\section*{Fermi-level pinning by a resonant impurity level}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Energies are measured from the conduction-band edge; $\ln$ is the natural logarithm; $k$ is Boltzmann's constant.
\item The crystal is uniform, neutral and in thermal equilibrium. The valence band is full, so holes are omitted.
\item $N$ is the concentration of identical, independent centres. Their level is sharp and lies inside the conduction band. They leave the band states unchanged.
\item Two kinds of centre are treated: (A) a donor holding zero or one electron; (B) a negative-$U$ centre holding zero, one or two.
\item ``Pinned'' means that $E_F$ tends to the impurity level as $T\to0$ over a finite range of doping.
\end{itemize}

\subsection*{2. Electrons in a non-parabolic band}

Take $M$ equivalent ellipsoidal valleys with the two-band (Kane) dispersion
\begin{equation}
w(E)\equiv E\left(1+\frac{E}{E_g}\right)=\frac{\hbar^2}{2}\sum_{i=1}^{3}\frac{k_i^2}{m_i},
\qquad m_d=(m_1m_2m_3)^{1/3}.
\end{equation}
The states below $E$ fill an ellipsoid of semi-axes $\sqrt{2m_iw}/\hbar$ in each valley. Its volume is $(4\pi/3)(2m_dw)^{3/2}/\hbar^3$. With two spins and a density $1/(2\pi)^3$ of wavevectors per unit volume of crystal,
\begin{equation}
n_0(E)=\frac{M}{3\pi^2}\left(\frac{2m_d\,w(E)}{\hbar^2}\right)^{3/2}.
\end{equation}
Differentiation gives the density of states
\begin{equation}
D(E)=\frac{dn_0}{dE}=\frac{3n_0}{2w}\left(1+\frac{2E}{E_g}\right).
\end{equation}

At temperature $T$, let $f$ be the Fermi function. Integrating by parts, with $n_0(0)=0$ and $f\to0$ exponentially at high energy,
\begin{equation}
n(E_F,T)=\int_0^\infty D f\,dE=\int_0^\infty n_0(E)\left(-\frac{\partial f}{\partial E}\right)dE .
\end{equation}
This increases with $E_F$. As $T\to0$ the weight $-\partial f/\partial E$ contracts to $E_F$, so $n\to n_0(E_F)$.

For $E_F\gg kT$, expand $n_0$ about $E_F$ to second order. The weight is even about $E_F$, so the linear term drops. Its second moment is $\pi^2(kT)^2/3$, hence
\begin{equation}
\frac{n}{n_0}\simeq1+\frac{\pi^2(kT)^2}{6}\left[\frac{3(1+2E_F/E_g)^2}{4w^2}+\frac{3}{E_gw}\right],
\end{equation}
where the bracket is $n_0''/n_0$ and $w=w(E_F)$.

\subsection*{3. Centre A: one-electron donor}

The empty donor has charge $+e$ and statistical weight 1. The occupied donor is neutral, has energy $E_d$ and degeneracy $g$. Its grand-canonical weight is $g\,e^{(E_F-E_d)/kT}$. The ionised concentration is therefore
\begin{equation}
N^+=\frac{N}{1+g\,e^{(E_F-E_d)/kT}} .
\end{equation}
With no other dopants, neutrality is $n=N^+$. Solving for the exponential and taking the logarithm,
\begin{equation}
\boxed{E_F=E_d+kT\ln\frac{N-n}{g\,n}}
\end{equation}

\textbf{Saturation.} Let $n^*=n_0(E_d)$. In $n(E_F,T)=N^+(E_F)$ the left side rises with $E_F$ and the right side falls, so there is one root.

\emph{Case $N>n^*$.} Choose a small $\delta>0$ and let $T\to0$.
\begin{itemize}
\item At $E_F=E_d-\delta$: $N^+\to N>n^*>n_0(E_d-\delta)$. The root lies higher.
\item At $E_F=E_d+\delta$: $N^+\to0<n_0(E_d+\delta)$. The root lies lower.
\end{itemize}
As $\delta$ is arbitrary, $E_F\to E_d$ and $n\to n^*$.

\emph{Case $N<n^*$.} Define $E_N<E_d$ by $n_0(E_N)=N$. Near $E_N$ the donors are all ionised as $T\to0$. The same bracketing about $E_N$ gives $E_F\to E_N$ and $n\to N$. Together,
\begin{equation}
\lim_{T\to0}n=\min(N,n^*),\qquad N\neq n^* .
\end{equation}

\textbf{Low-temperature shift, $N>n^*$.} Put $u=(E_F-E_d)/kT$ and use $n\simeq n^*+D\,kT\,u$, with $D=D(E_d)$. Expanding the logarithm in the boxed result to first order in $n-n^*$,
\begin{equation}
u\simeq\ell-D\,kT\,u\left(\frac1{n^*}+\frac1{N-n^*}\right),
\qquad \ell=\ln\frac{N-n^*}{g\,n^*},
\end{equation}
so that
\begin{equation}
u\simeq\frac{\ell}{1+\dfrac{D\,kT\,N}{n^*(N-n^*)}} .
\end{equation}
The premise is $|n-n^*|\ll n^*$ and $|n-n^*|\ll N-n^*$. The shift changes sign at $N=(1+g)n^*$.

\textbf{Stiffness.} Differentiate $\ln(N-n)-\ln(gn)=(E_F-E_d)/kT$ at fixed $T$, with $dE_F=dn/D$:
\begin{equation}
\frac{dN}{dn}=\frac Nn+\frac{N-n}{D\,kT}.
\end{equation}
For $N>n^*$ this diverges as $T\to0$: added donors then supply a vanishing fraction of an electron each.

\subsection*{4. Centre B: negative-$U$ centre}

Let the states with 0, 1 and 2 electrons have charges $+e$, $0$, $-e$, energies $0$, $E_1$, $2E_0$ and degeneracies $1$, $g_1$, $1$. The second electron costs $2E_0-E_1$ and the first $E_1$. Their difference is $U=2(E_0-E_1)=-|U|$, so $E_1=E_0+|U|/2$.

With $y=e^{(E_F-E_0)/kT}$ and $r=g_1e^{-|U|/2kT}$, the three weights are $1$, $ry$, $y^2$. The occupation probabilities are
\begin{equation}
f_0=\frac1Z,\quad f_1=\frac{ry}{Z},\quad f_2=\frac{y^2}{Z},\qquad Z=1+ry+y^2 .
\end{equation}
Let the filled fraction be $x=f_2+f_1/2$, half the mean electron number. Then
\begin{equation}
\frac{x}{1-x}=\frac{y^2+ry/2}{1+ry/2}.
\end{equation}
Since $y+1/y\ge2$, $f_1\le r/(2+r)<r/2$. For $|U|\gg kT$ set $r\to0$ at fixed $y$. Then $x/(1-x)=y^2$, and
\begin{equation}
\boxed{E_F=E_0+\frac{kT}{2}\ln\frac{x}{1-x}}
\end{equation}
The factor $1/2$ arises because the two surviving states differ by two electrons.

\textbf{Pinning window.} Add fully ionised shallow donors $N_D$ and acceptors $N_A$, and let $\Delta=N_D-N_A$. The mean charge per centre is $e(f_0-f_2)=e(1-2x)$. Neutrality reads
\begin{equation}
n(E_F,T)-\Delta=N(1-2x).
\end{equation}
The left side rises with $E_F$ and the right side falls. Now $n^*=n_0(E_0)$. As $T\to0$ the right side tends to $+N$ at $E_0-\delta$ and to $-N$ at $E_0+\delta$. The root lies between these energies for every small $\delta>0$ if $-N<n^*-\Delta<N$, that is,
\begin{equation}
\boxed{|N_D-N_A-n^*|<N}
\end{equation}
Inside the window $E_F\to E_0$, $n\to n^*$ and
\begin{equation}
x\to x^*=\frac{N+\Delta-n^*}{2N}.
\end{equation}
Outside it, $E_F$ leaves the level:
\begin{itemize}
\item $\Delta>n^*+N$: all centres are filled and $n\to\Delta-N>n^*$.
\item $-N<\Delta<n^*-N$: all centres are empty and $n\to\Delta+N<n^*$.
\end{itemize}

\textbf{Stiffness.} The boxed logarithm gives $dx/dE_F=2x(1-x)/kT$. Differentiating neutrality at fixed $N$ and $T$,
\begin{equation}
\frac{d\Delta}{dn}=1+\frac{4Nx(1-x)}{D\,kT}.
\end{equation}

\subsection*{5. Numerical illustration: a model of PbTe:In at 4 K}

\textbf{Input.} The gap of PbTe is $E_g=0.19$ eV (low temperature, compiled value, arXiv:2302.06325). The remaining parameters are assumed:
\begin{itemize}
\item level $E_d=E_0=70$ meV above the edge;
\item $M=4$ valleys with $m_d=0.05\,m_e$;
\item degeneracies $g=2$ for centre A and $g_1=2$ for centre B, and $|U|=20$ meV for centre B;
\item $N=30.0\,c_0$, where $c_0=10^{18}\ \mathrm{cm^{-3}}$, and $N_D=N_A=0$.
\end{itemize}
The same level and $N$ are used for both centres, as alternative models.

\textbf{Band.} Here $kT=0.345$ meV and $w=95.8$ meV. Equations for $n_0$ and $D$ in Section 2 give
\begin{equation}
n^*=6.02\,c_0,\qquad D\,kT=0.0564\,c_0 .
\end{equation}
The thermal correction to $n$ at $E_F=E_d$ is less than one part in ten thousand, so $n_0$ is used. Since $N>n^*$, centre A is in its saturated range.

\textbf{Centre A.} The logarithm is $\ell=0.689$, and the first-order formula gives $u=0.681$. Thus
\begin{equation}
E_F-E_d=0.235\ \mathrm{meV},\qquad n=6.06\,c_0 .
\end{equation}
With $D$ taken at $E_d$, $dN/dn=429$: about this many further donors are needed per extra band electron.

\textbf{Centre B.} The bound on singly occupied centres is $f_1<\exp(-29.0)$. The filled fraction is $x^*=0.400$, which puts $E_F$ below $E_0$ by
\begin{equation}
E_0-E_F=\frac{kT}{2}\ln\frac{1-x^*}{x^*}=0.0701\ \mathrm{meV}.
\end{equation}
The stiffness is $d\Delta/dn=511$. For this $N$, pinning holds over
\begin{equation}
-24.0\,c_0<N_D-N_A<36.0\,c_0 .
\end{equation}
In both models the electron concentration stays near $n^*$, although $N$ is 4.98 times as large.

The electron concentration is flat at $n^*$ throughout the pinning window and changes one for one with the net shallow doping on either side. The plot shows the $T\to0$ limit of $n$ for centre B against $N_D-N_A$, with $N=30.0\,c_0$ and the level 70 meV above the band edge held fixed. The vertical lines mark the edges of the window, where the centres are all empty (left) or all filled (right).

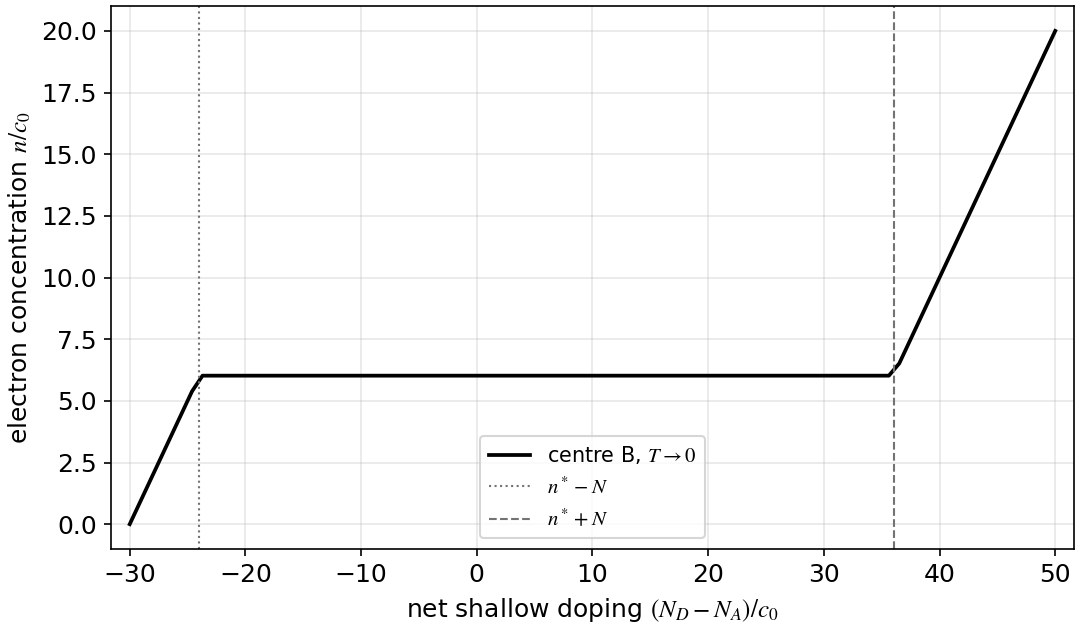

